# Solution key: electron-electron collisions in a nitrogen afterglow

**Question.** A nitrogen plasma for nitriding a gate oxide is switched off. Its electrons, with isotropic distribution $f_0(v)$, have $k_BT_e=$ 0.1 eV. (a) Obtain the isotropic electron-electron term and its conservation laws. (b) Solve the smallest model of Maxwellisation. (c) Compare it with the general criterion.

**Conventions.** SI units; $n=4\pi\int_0^\infty f_0v^2dv$, $u^2=k_BT_e/m$, and $T_e$ is defined by $\langle v^2\rangle=3u^2$. Collisions are small-angle Coulomb collisions with constant $\ln\Lambda$, and $G=e^4\ln\Lambda/(4\pi\varepsilon_0^2m^2)$.

## (a) The collision term

The Landau operator in Rosenbluth form is

$$C_{ee}=G\,\nabla_v\cdot\left[-f_0\nabla_vH+\tfrac12(\nabla_v\nabla_vg)\cdot\nabla_vf_0\right],$$

with $H=\int f_0(v')\,|\mathbf v-\mathbf v'|^{-1}d^3v'$ and $g=\int f_0(v')\,|\mathbf v-\mathbf v'|\,d^3v'$. Define

$$I_k=\int_0^v f_0v'^k\,dv',\qquad J_k=\int_v^\infty f_0v'^k\,dv'.$$

Averaging over angles gives $-H'=4\pi I_2/v^2$ and $\tfrac12g''=\tfrac{4\pi}{3}(I_4/v^3+J_1)$. Hence

$$C_{ee}=\frac{4\pi G}{v^2}\frac{dB}{dv},\qquad B=f_0I_2+\frac{I_4+v^3J_1}{3v}\frac{df_0}{dv}.$$

*Number.* $\int v^2C_{ee}\,dv$ leaves $B$ at the end points, where it vanishes.

*Energy.* $\int v^4C_{ee}\,dv=-8\pi G\int vB\,dv$. Integrating the derivative term by parts gives

$$\int_0^\infty vB\,dv=\int_0^\infty f_0\,(vI_2-v^2J_1)\,dv=0,$$

because exchanging the order of integration makes the two parts equal.

*Equilibrium.* For a Maxwellian, $f_0'=-vf_0/u^2$ and $I_4+v^3J_1=3u^2I_2$, so $B=0$.

## (b) Two basis functions

Let $x=v^2/(2u^2)$ and

$$f_0=\frac{n\,e^{-x}}{(2\pi)^{3/2}u^3}\,[1+c\,L(x)],\qquad L=\frac{x^2}{2}-\frac{5x}{2}+\frac{15}{8}.$$

The minimum of $L$ is $-5/4$, so $f_0\ge0$ for $0\le c\le4/5$. The amplitude $c$ changes neither $n$ nor $\langle v^2\rangle$, while $\langle v^4\rangle=15u^4(1+c)$. The model keeps these two functions and takes $dc/dt$ from the fourth moment:

$$\left.\frac{dc}{dt}\right|_{ee}=-\frac{64\pi^2G}{15nu^4}\int_0^\infty v^3B\,dv.$$

Integration by parts and exchange of order give

$$\int_0^\infty v^3B\,dv=\int_0^\infty f_0\left(v^2J_3-\tfrac73v^4J_1\right)dv.$$

With $s=v/u$, this integral is $n^2u/(8\pi^3)$ times

$$-\int_0^\infty e^{-s^2}(1+cL)(Q_0+cQ_1)\,ds=\frac{\sqrt\pi}{2}\,c\left(1-\frac{15c}{32}\right),$$

where $Q_0=\tfrac{16}{3}x^2-4x$ and $Q_1=\tfrac83x^4-10x^3+4x^2+\tfrac x2$. Therefore

$$\left.\frac{dc}{dt}\right|_{ee}=-\nu_{ee}\,c\left(1-\frac{15c}{32}\right),\qquad \nu_{ee}=\frac{4}{15\sqrt\pi}\frac{nG}{u^3}.$$

With electron-electron collisions alone, $u$ is constant and

$$c(t)=\frac{c_0e^{-\nu_{ee}t}}{1-\tfrac{15}{32}c_0(1-e^{-\nu_{ee}t})}\longrightarrow0.$$

The final state is the Maxwellian with the initial number and energy.

*Numbers.* Take $n=$ 10¹⁰ cm$^{-3}$, an assumed $\ln\Lambda=$ 8 and an assumed $c_0=$ 0.4. Then $\nu_{ee}=$ 4.16 × 10⁶ s$^{-1}$, and at $t=3/\nu_{ee}=$ 721 ns the amplitude is $c=$ 0.0242.

## (c) Comparison with the general criterion

Let the gas act with a constant momentum-transfer frequency $\nu_m$, and let inelastic losses occur in small quanta, with slowing rate $\nu_i$ and detailed balance at $T_g$:

$$C_g=\frac{\gamma}{v^2}\frac{d}{dv}\left[v^3f_0+\frac{k_BT_g}{m}v^2\frac{df_0}{dv}\right],\qquad \gamma=\frac mM\nu_m+\nu_i.$$

**At a given speed.** The ratio of the two drag fluxes, electron-electron to gas, is

$$\frac{4\pi GI_2}{\gamma v^3}=P(v)\,\frac{nG}{\gamma v^3},$$

where $P$ is the fraction of electrons slower than $v$. Where $P\approx1$, electron-electron drag dominates if

$$\boxed{\frac{nG}{v^3}\gg\frac mM\nu_m+\nu_i}$$

For a Maxwellian at $v\to0$, $P\propto v^3$ and the ratio tends to the finite value $\tfrac13\sqrt{2/\pi}\,nG/(\gamma u^3)$.

**In the model.** The second and fourth moments of $C_g$ give

$$\left.\frac{dc}{dt}\right|_g=-4\gamma\frac{T_g}{T_e}c,\qquad \left.\frac{1}{T_e}\frac{dT_e}{dt}\right|_g=-2\gamma\left(1-\frac{T_g}{T_e}\right).$$

Maxwellisation outpaces both if $\nu_{ee}$ greatly exceeds both rates. Like the boxed criterion, this compares $nG/v^3$ with $\gamma$, here at $v=u$ and with factors that depend on $T_g/T_e$.

*Numbers.* Take $M=$ 28 amu, $T_g=$ 300 K, and assumed $\nu_m=$ 10⁹ s$^{-1}$ and $\nu_i=$ 10⁵ s$^{-1}$.

| Rate | Value (s$^{-1}$) |
|---|---|
| $\nu_{ee}$ | 4.16 × 10⁶ |
| $4\gamma T_g/T_e$ | 1.24 × 10⁵ |
| $2\gamma(1-T_g/T_e)$ | 1.77 × 10⁵ |

The first rate is more than ten times each of the others, so in this model the distribution becomes Maxwellian before it cools appreciably.

For a Maxwellian, the drag fluxes are equal at $v_c=(nG/\gamma)^{1/3}=$ 6.14 $u$, an energy of 1.88 eV; setting $P=1$ there shifts the root by less than one part in $10^5$. Since $I_2/v^3$ is one third of the mean of $f_0$ over the sphere of radius $v$, it falls with $v$ for a Maxwellian. Electron-electron drag therefore exceeds gas drag below $v_c$ and is weaker above it.

The comparison of drag fluxes at a given speed is plotted for a Maxwellian, with $n=$ 10¹⁰ cm$^{-3}$, $k_BT_e=$ 0.1 eV, $\ln\Lambda=$ 8 and $\gamma=$ 1.20 × 10⁵ s$^{-1}$ held fixed. Towards low speed the full ratio levels off, while the form with $P=1$ keeps rising. The two curves merge well below $v_c$, where they cross the line of equal drag.

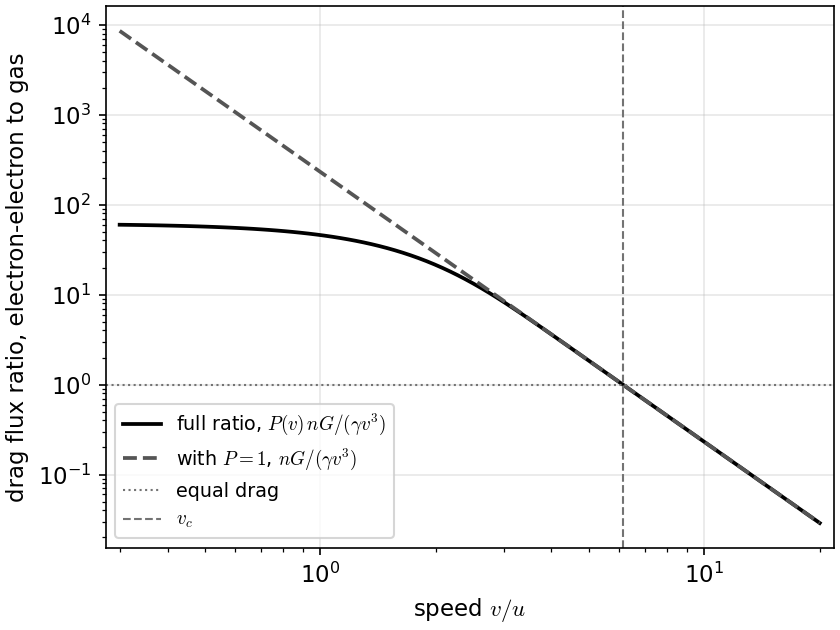

